**Student:** For an ideal quantum gas I can write down the grand partition function in one line. Why struggle with the canonical $Z_N$, where the constraint $\sum_k n_k=N$ couples all levels?

**Lecturer:** Because the first gives you the second. Premises: the particles do not interact, the one-particle levels $\varepsilon_k$ are counted with degeneracy, energies are measured from the lowest level, $\beta=1/k_BT$, and $\sum_k e^{-\beta\varepsilon_k}$ converges. Let $\eta=+1$ for bosons and $\eta=-1$ for fermions. Summing each occupation number freely gives

$$\Xi(z)=\sum_{N=0}^{\infty}Z_Nz^N=\prod_k\left(1-\eta z e^{-\beta\varepsilon_k}\right)^{-\eta}.$$

So $Z_N$ is a Taylor coefficient. $\Xi$ is analytic for $|z|<1$ (bosons) or everywhere (fermions), and Cauchy's formula on a circle around the origin inside that region reads

$$Z_N=\frac{1}{2\pi i}\oint \Xi(z)\,z^{-N-1}\,dz .$$

**Student:** Any radius is allowed. What singles one out?

**Lecturer:** Put $z=z_0e^{i\theta}$ with $z_0>0$, so that $dz=iz\,d\theta$:

$$Z_N=\frac{\Xi(z_0)}{z_0^{N}}\;\frac1{2\pi}\int_{-\pi}^{\pi}e^{g(\theta)}d\theta,\qquad g(\theta)=\ln\frac{\Xi(z_0e^{i\theta})}{\Xi(z_0)}-iN\theta .$$

Define $\kappa_r=(z\,d/dz)^r\ln\Xi$ at $z_0$. Since $d/d\theta=i\,z\,d/dz$ on the circle,

$$g(\theta)=i(\kappa_1-N)\theta-\frac{\kappa_2\theta^2}{2}-\frac{i\kappa_3\theta^3}{6}+\frac{\kappa_4\theta^4}{24}+\dots$$

The linear phase disappears if $\kappa_1=N$. With $x_k=z_0e^{-\beta\varepsilon_k}$ and $n_k=x_k/(1-\eta x_k)$, this is

$$\sum_k n_k=N .$$

**Student:** You assume that this has a solution.

**Lecturer:** Differentiate once more. From $z\,dn_k/dz=n_k(1+\eta n_k)\equiv v_k$ we get

$$\kappa_2=\sum_k v_k=\operatorname{var}N>0 ,$$

which is $\sum n(1+n)$ for bosons and $\sum n(1-n)$ for fermions. The variance is that of the grand canonical ensemble at $z_0$. So $\sum_k n_k$ rises strictly with $z_0$. It starts at zero and grows without bound for bosons as $z_0\to1$. For fermions it approaches the number of levels. There is one solution for every $N>0$, provided that for fermions $N$ is smaller than the number of levels.

There is a variational reading too. All terms of $\Xi$ are positive, so $Z_N\le\Xi(z)z^{-N}$ for every allowed $z>0$. The logarithm of the right side has slope $\kappa_1-N$ and curvature $\kappa_2$ in $\ln z$. Our $z_0$ therefore minimises the upper bound.

**Student:** Fine. But next you will replace $e^{g}$ by a Gaussian, and the integral runs all the way to $\pm\pi$. Why should the far part of the circle be small?

**Lecturer:** Take the modulus mode by mode. Direct multiplication gives $|1-\eta x e^{i\theta}|^2=(1-\eta x)^2+2\eta x(1-\cos\theta)$, and $v=x/(1-\eta x)^2$. Each mode thus contributes to $|e^{g}|$ the factor

$$\left[1+2\eta v_k(1-\cos\theta)\right]^{-\eta/2}.$$

For fermions, $1-y\le e^{-y}$ bounds it by $e^{-v_k(1-\cos\theta)}$. For bosons, suppose that all $n_k\le n_m$, and put $v_m=n_m(1+n_m)$. Because $\ln(1+y)/y$ decreases with $y$, and $y=2v_k(1-\cos\theta)\le4v_m$, the factor is at most $e^{-a v_k(1-\cos\theta)}$ with $a=\ln(1+4v_m)/(4v_m)$. Set $a=1$ for fermions. Since $1-\cos\theta\ge2\theta^2/\pi^2$ on $|\theta|\le\pi$,

$$|e^{g(\theta)}|\le e^{-2a\kappa_2\theta^2/\pi^2}.$$

Let $\kappa_2\to\infty$ with $n_m$ fixed. The region $|\theta|>\kappa_2^{-2/5}$ then contributes at most a constant times $e^{-2a\kappa_2^{1/5}/\pi^2}$, which is smaller than any power of $1/\kappa_2$.

**Student:** And inside that window? A Taylor series with large coefficients is not automatically harmless.

**Lecturer:** The coefficients grow no faster than $\kappa_2$. Using $z\,dv/dz=v(1+2\eta n)$ repeatedly,

$$\kappa_3=\sum_k v_k(1+2\eta n_k),\qquad \kappa_4=\sum_k v_k(1+6\eta v_k),$$

and every higher $\kappa_r$ is a sum of $v_k$ times a polynomial in $n_k$. With bounded occupations, $|\kappa_r|\le C_r\kappa_2$.

The Taylor remainder needs the same bound at nonzero $\theta$. There $x$ is replaced by $xe^{i\theta}$. For bosons $|1-xe^{i\theta}|\ge1-x$, so $|n|$ and $|v|$ do not increase. For fermions $v\le\frac14$, hence $|1+xe^{i\theta}|^2\ge\frac12(1+x)^2$ for $|\theta|\le\pi/2$, and $|n|$ and $|v|$ grow at most by factors $\sqrt2$ and 2. The remainder of order $r$ is therefore at most a constant times $\kappa_2|\theta|^r$.

Inside the window, $\kappa_2|\theta|^3\le\kappa_2^{-1/5}\to0$. We may keep the quadratic term in the exponent and expand the rest. With $\theta=s/\sqrt{\kappa_2}$,

$$e^{g}=e^{-s^2/2}\left[1-\frac{i\kappa_3s^3}{6\kappa_2^{3/2}}+\frac{\kappa_4s^4}{24\kappa_2^2}-\frac{\kappa_3^2s^6}{72\kappa_2^3}+\dots\right].$$

Extending the $s$ integral to $\pm\infty$ again costs less than any power of $1/\kappa_2$. Terms of odd order in $\kappa_2^{-1/2}$ carry odd powers of $s$ and integrate to zero. The Gaussian averages of $s^4$ and $s^6$ are 3 and 15. Therefore

$$\frac1{2\pi}\int_{-\pi}^{\pi}e^{g}d\theta=\frac{1}{\sqrt{2\pi\kappa_2}}\left[1+C+O(\kappa_2^{-2})\right],\qquad C=\frac{\kappa_4}{8\kappa_2^2}-\frac{5\kappa_3^2}{24\kappa_2^3}.$$

Taking the logarithm gives the result:

$$\boxed{\ln Z_N=\ln\Xi(z_0)-N\ln z_0-\tfrac12\ln(2\pi\operatorname{var}N)+C+O\!\left(\frac1{(\operatorname{var}N)^2}\right)}$$

The bounds on $\kappa_3$ and $\kappa_4$ make $C=O(1/\operatorname{var}N)$.

**Student:** A condensed Bose gas has an enormous variance. By your formula it should be the best case.

**Lecturer:** It violates the premise of bounded $n_k$. Suppose $n_0\to\infty$ and the excited levels contribute little to $\kappa_2,\kappa_3,\kappa_4$ compared with $n_0^2,n_0^3,n_0^4$. Then $\kappa_2\to n_0^2$, $\kappa_3\to2n_0^3$, $\kappa_4\to6n_0^4$ to leading order, and

$$C\to\frac68-\frac{20}{24}=-\frac1{12}.$$

The "correction" does not vanish, however large the variance.

The ground level alone shows the actual error. There $Z_N=1$, $\Xi=1/(1-z)$, $z_0=N/(N+1)$ and $\operatorname{var}N=N(N+1)$. The formula without $C$ gives

$$\frac{\Xi(z_0)z_0^{-N}}{\sqrt{2\pi N(N+1)}}=\frac{(1+1/N)^{N+1/2}}{\sqrt{2\pi}}\;\to\;\frac{e}{\sqrt{2\pi}} .$$

Its logarithm is off by 0.0811 in the limit $N\to\infty$.

**Student:** Fermions have bounded occupations. Are they safe at any temperature?

**Lecturer:** They still need a large variance. Take one fermion on two levels with spacing $\Delta$, and write $w=e^{-\beta\Delta/2}$. The condition $n_0+n_1=1$ gives $z_0=1/w$, $n_0=1/(1+w)$ and $n_1=w/(1+w)$. So

$$\operatorname{var}N=\frac{2w}{(1+w)^2},\qquad \frac{\Xi(z_0)}{z_0}=(1+w)^2,\qquad Z_1=1+w^2 .$$

For $k_BT/\Delta\to0$ we have $w\to0$. The true $Z_1$ tends to 1, while $(1+w)^2/\sqrt{2\pi\operatorname{var}N}$ diverges.

The failure of the formula for $k_BT/\Delta\to0$ is seen when $\ln Z_1$ is plotted against $k_BT/\Delta$ for this one fermion on two levels, both exactly and from the formula without $C$. On cooling, the exact curve falls towards zero, whereas the formula passes through a minimum and turns upwards.

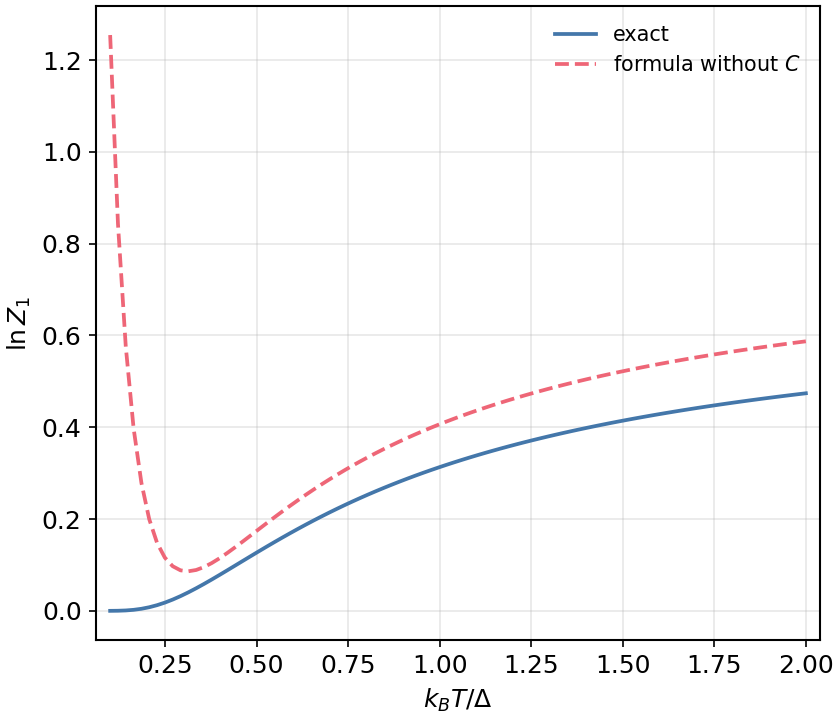

**Student:** Then show me numbers for bosons near condensation, checked by something other than the same contour integral.

**Lecturer:** Take 100 atoms of $^{23}$Na in one internal state, treated as an ideal gas. Each atom has 11 electrons, 11 protons and 12 neutrons, an even number of fermions, so it is a boson. The trap is harmonic and isotropic with frequency $\nu=$ 100 s$^{-1}$. The atomic mass enters through $\nu$ alone. With $t=k_BT/(h\nu)$, level $l$ has $\beta\varepsilon_l=l/t$ and degeneracy $(l+1)(l+2)/2$.

For the reference temperature, set $z=1$ and replace the sum over levels by its leading integral for large $t$:

$$N=\int_0^\infty\frac{l^2}{2}\,\frac{dl}{e^{l/t_c}-1}=\zeta(3)\,t_c^3,\qquad T_c=\frac{h\nu}{k_B}\left(\frac{N}{\zeta(3)}\right)^{1/3}.$$

This defines $T_c=$ 2.095 × 10⁻⁸ K here.

For the independent check, expand $\ln\Xi=\sum_{q\ge1}p_qz^q/q$, where

$$p_q=\sum_k e^{-q\beta\varepsilon_k}=\left(1-e^{-q/t}\right)^{-3}$$

is the product of three geometric series. Comparing powers of $z$ in $z\,\Xi'=\Xi\sum_qp_qz^q$ gives

$$m\,Z_m=\sum_{q=1}^{m}p_q\,Z_{m-q},\qquad Z_0=1 .$$

Now build an $N\times N$ matrix with entries $p_{r-c+1}/r$ in row $r$ and column $c\le r$, with $-1$ just above the diagonal, and zeros elsewhere. Expanding its leading $m\times m$ determinant along the last row reproduces this recursion, because the factors $-1$ cancel the alternating signs. Its full determinant is $Z_N$. No saddle point enters.

For the formula, solve $\sum_kn_k=N$ for $z_0$ and sum over the levels up to $l=$ 250. Call $A$ the formula without $C$.

| Quantity | Above $T_c$ | Near $T_c$ |
|---|---|---|
| $T$ (K) | 3 × 10⁻⁸ | 2.1 × 10⁻⁸ |
| $T/T_c$ | 1.432 | 1.002 |
| $z_0$ | 0.3063 | 0.7158 |
| $n_0$ | 0.442 | 2.52 |
| $\operatorname{var}N$ | 105.9 | 128.3 |
| $A$ | 212.35349 | 120.76036 |
| $\ln Z_N$ from the determinant | 212.35270 | 120.76167 |
| $\ln Z_N-A$ | −7.95 × 10⁻⁴ | 0.00131 |
| $C$ | −7.95 × 10⁻⁴ | 0.00154 |

**Student:** So adding $C$ helps in both columns?

**Lecturer:** Yes. The error left after adding $C$ has magnitude 2.3 × 10⁻⁷ in the first column and 2.3 × 10⁻⁴ in the second, in each case smaller than the error of $A$ alone. For this ideal trapped gas near $T_c$, the canonical result is $\ln Z_N\approx$ 120.7617; the formula with $C$ gives 120.7619.